# Local pH and limiting current in a buffered diffusion layer

Hydrogen evolution removes acid from the solution next to the electrode or, equivalently, releases hydroxide there. This page derives how the current density fixes the surface pH, first with a buffer and then without one.

## Premises and conventions

- The coordinate $x$ runs from the electrode surface ($x=0$) to the outer edge of a stagnant Nernst layer ($x=\delta$). All species share the same $\delta$. Superscripts s and b mark values at $x=0$ and $x=\delta$.
- The state is steady and one-dimensional. Excess inert salt suppresses migration, so species $i$ has the flux $-D_i\,dc_i/dx$ with constant $D_i$.
- The solution contains H⁺, OH⁻, a weak acid HA and its base A⁻. The concentration of water is constant.
- The homogeneous reactions are fast enough to hold equilibrium throughout the layer:
$$c_{\rm H}c_{\rm OH}=K_w,\qquad \frac{c_{\rm H}c_{\rm A}}{c_{\rm HA}}=K_a .$$
- All current goes into hydrogen evolution. The cathodic current density $j$ is counted positive.
- Solutions are ideal, and $\mathrm{pH}=-\log_{10}(c_{\rm H}/c^\circ)$ with $c^\circ=$ 1000 mol/m³.

## Step 1: a combination that reactions cannot change

Let $R_w$, $R_a$ and $R_b$ be the net rates per volume of

1. H₂O → H⁺ + OH⁻
2. HA → H⁺ + A⁻
3. HA + OH⁻ → A⁻ + H₂O

In the steady state, diffusion and reaction balance for each species:

$$\begin{aligned}
D_{\rm H}c_{\rm H}''+R_w+R_a&=0, & D_{\rm OH}c_{\rm OH}''+R_w-R_b&=0,\\
D_{\rm HA}c_{\rm HA}''-R_a-R_b&=0, & D_{\rm A}c_{\rm A}''+R_a+R_b&=0.
\end{aligned}$$

Take the first equation, subtract the second and add the third. All three rates cancel, so

$$G(x)\equiv D_{\rm H}c_{\rm H}-D_{\rm OH}c_{\rm OH}+D_{\rm HA}c_{\rm HA},\qquad G''=0 .$$

Adding the last two equations gives a second combination:

$$B(x)\equiv D_{\rm HA}c_{\rm HA}+D_{\rm A}c_{\rm A},\qquad B''=0 .$$

Both are linear functions of $x$. This step did not use the equilibrium relations.

## Step 2: the slopes

Hydrogen can form by three electrode reactions, with partial current densities $j_1+j_2+j_3=j$:

1. $\mathrm{H^+}+\mathrm{e^-}\to\tfrac12\mathrm{H_2}$
2. $\mathrm{HA}+\mathrm{e^-}\to\tfrac12\mathrm{H_2}+\mathrm{A^-}$
3. $\mathrm{H_2O}+\mathrm{e^-}\to\tfrac12\mathrm{H_2}+\mathrm{OH^-}$

Per electron, the first consumes one H⁺, the second turns one HA into A⁻, and the third releases one OH⁻. Each event lowers the count "H⁺ minus OH⁻ plus HA" by one. The flux of this combination towards the electrode is $G'(0)$, and therefore

$$G'(0)=\frac{j_1+j_2+j_3}{F}=\frac{j}{F}.$$

None of the three changes the sum of HA and A⁻, so $B'(0)=0$. Homogeneous conversion close to the surface can shift the individual fluxes, but by Step 1 it leaves both sums unchanged.

Since $G$ and $B$ are linear, these slopes hold across the whole layer:

$$G(x)=G^{\rm b}-\frac{j}{F}(\delta-x),\qquad B(x)=B^{\rm b}\equiv B .$$

## Step 3: the limiting current

Define the current density at which $G$ vanishes at the surface:

$$j_L=\frac{F}{\delta}\left(D_{\rm H}c_{\rm H}^{\rm b}+D_{\rm HA}c_{\rm HA}^{\rm b}-D_{\rm OH}c_{\rm OH}^{\rm b}\right).$$

If the bulk is acidic enough that $D_{\rm OH}c_{\rm OH}^{\rm b}$ is small compared with the other two terms, this becomes

$$j_L\simeq\frac{F\left(D_{\rm H}c_{\rm H}^{\rm b}+D_{\rm HA}c_{\rm HA}^{\rm b}\right)}{\delta}.$$

Setting $x=0$ in the profile of $G$ and solving for $j$ gives

$$j=j_L+\frac{F}{\delta}\left(D_{\rm OH}c_{\rm OH}^{\rm s}-D_{\rm H}c_{\rm H}^{\rm s}-D_{\rm HA}c_{\rm HA}^{\rm s}\right).$$

As long as the three surface terms are small compared with $G^{\rm b}$, $j$ stays close to $j_L$ while the surface pH changes. This is the plateau.

## Step 4: the surface pH

Equilibrium gives $c_{\rm A}^{\rm s}=K_a c_{\rm HA}^{\rm s}/c_{\rm H}^{\rm s}$. Inserting this into the constant $B$ yields

$$D_{\rm HA}c_{\rm HA}^{\rm s}=\frac{B\,c_{\rm H}^{\rm s}}{c_{\rm H}^{\rm s}+\kappa},\qquad \kappa=\frac{D_{\rm A}}{D_{\rm HA}}K_a .$$

With $c_{\rm OH}^{\rm s}=K_w/c_{\rm H}^{\rm s}$, one unknown remains:

$$D_{\rm H}c_{\rm H}^{\rm s}-\frac{D_{\rm OH}K_w}{c_{\rm H}^{\rm s}}+\frac{B\,c_{\rm H}^{\rm s}}{c_{\rm H}^{\rm s}+\kappa}=g,\qquad g=\frac{(j_L-j)\,\delta}{F}.$$

The derivative of the left side with respect to $c_{\rm H}^{\rm s}$ is

$$D_{\rm H}+\frac{D_{\rm OH}K_w}{(c_{\rm H}^{\rm s})^2}+\frac{B\kappa}{(c_{\rm H}^{\rm s}+\kappa)^2}>0 .$$

The left side thus rises steadily, from $-\infty$ at $c_{\rm H}^{\rm s}\to0$ to $+\infty$ at $c_{\rm H}^{\rm s}\to\infty$. There is one positive solution for each $j$, and the surface pH rises with $j$.

## Step 5: beyond the plateau

For $j>j_L$, define

$$s=\frac{(j-j_L)\,\delta}{F D_{\rm OH}} .$$

The relation at the end of Step 3 then reads

$$c_{\rm OH}^{\rm s}=s+\frac{D_{\rm H}c_{\rm H}^{\rm s}+D_{\rm HA}c_{\rm HA}^{\rm s}}{D_{\rm OH}} .$$

The last term is positive, so $c_{\rm OH}^{\rm s}>s$ and $c_{\rm H}^{\rm s}<K_w/s$. Step 4 also gives $D_{\rm HA}c_{\rm HA}^{\rm s}\le Bc_{\rm H}^{\rm s}/\kappa$. Together these bound the relative excess over $s$:

$$0<\frac{c_{\rm OH}^{\rm s}-s}{s}<\frac{K_w}{D_{\rm OH}s^2}\left(D_{\rm H}+\frac{B}{\kappa}\right).$$

When the right side is small compared with one,

$$\boxed{c_{\rm OH}^{\rm s}\simeq\frac{(j-j_L)\,\delta}{F D_{\rm OH}}}$$

## Step 6: no buffer

Without HA and A⁻, $B=0$. Multiplying the surface equation by $c_{\rm H}^{\rm s}$ gives a quadratic whose positive root is

$$c_{\rm H}^{\rm s}=\frac{g+\sqrt{g^2+4D_{\rm H}D_{\rm OH}K_w}}{2D_{\rm H}} .$$

At $j=j_L$, where $g=0$, it reduces to $c_{\rm H}^{\rm s}=\sqrt{D_{\rm OH}K_w/D_{\rm H}}$.

## Illustration: platinum disc at 1600 rpm

Consider hydrogen evolution on a Pt disc in an unbuffered solution of bulk pH 3.5 with excess inert salt. The model uses these assumed parameters:

- $D_{\rm H}=$ 9 × 10⁻⁹ m²/s and $D_{\rm OH}=$ 5 × 10⁻⁹ m²/s
- kinematic viscosity $\nu=$ 10⁻⁶ m²/s
- $K_w/(c^\circ)^2=$ 10⁻¹⁴

**Layer thickness.** For laminar flow at an infinite rotating disc, the von Kármán–Cochran solution gives the leading normal velocity $v=-ax^2$ near the surface. Here $a=C\omega^{3/2}\nu^{-1/2}$ with $C=$ 0.510, and $\omega$ is the angular velocity. This form is used throughout the concentration boundary layer. For a single species with diffusivity $D_{\rm H}$, the steady balance $D_{\rm H}c''=vc'$ integrates to

$$c'(x)=c'(0)\,e^{-ax^3/(3D_{\rm H})} .$$

Integrating again from the surface to the bulk gives $c^{\rm b}-c^{\rm s}=c'(0)\,\delta$ with

$$\delta=\int_0^\infty e^{-ax^3/(3D_{\rm H})}dx=\Gamma\!\left(\tfrac43\right)\left(\frac{3D_{\rm H}}{a}\right)^{1/3}.$$

The result is $\delta=$ 25.9 µm, which the model assigns to both ions.

**Plateau.** Step 3 gives $j_L=$ 10.6 A/m². The bulk hydroxide term is 5.6 × 10⁻⁸ of the proton term. At $j=j_L$ the surface pH is 7.13. Moving the surface pH from 6 to 8 takes a current change of 0.49 % of $j_L$, so the current is nearly flat over this range.

**Surface pH.** The quadratic of Step 6 gives:

| $j$ (A/m²) | surface pH |
|---|---|
| 5 | 3.78 |
| 10 | 4.75 |
| 20 | 10.70 |

The first two currents lie below $j_L$ and the third above it. For the third, the boxed formula gives $c_{\rm OH}^{\rm s}=$ 0.505 mol/m³, and the bound of Step 5 limits its relative error to 7.1 × 10⁻⁸. Doubling the current from 10 to 20 A/m² crosses the plateau and raises the model's surface pH by 5.96 units.

Compared with a bulk pH of 3, bulk pH values of 3.5 and 4 bring the steep rise in surface pH to successively lower current densities. The curves show the surface pH from the quadratic of Step 6 against $j$, with the rotation rate held at 1600 rpm and the other model parameters unchanged. Each curve reaches its own $j_L$ where it crosses the horizontal line at pH 7.13.

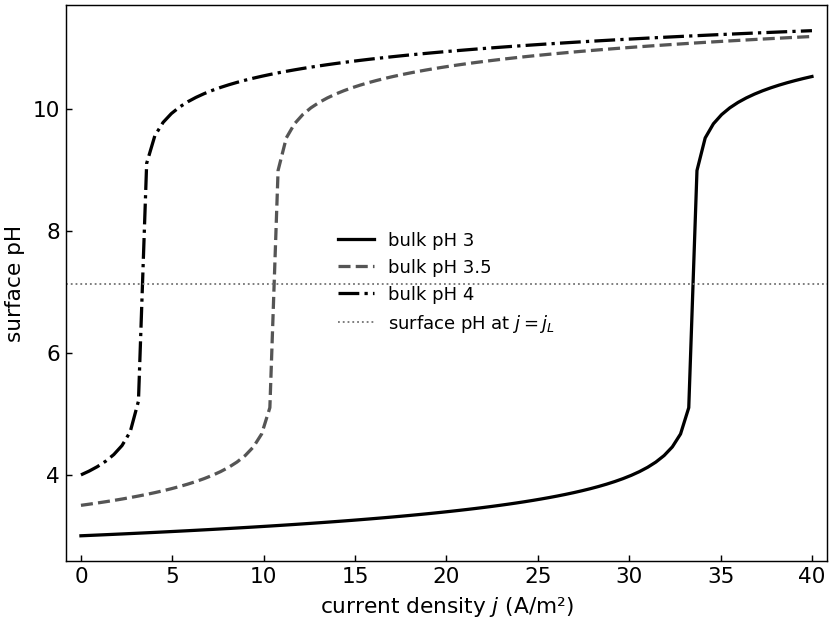

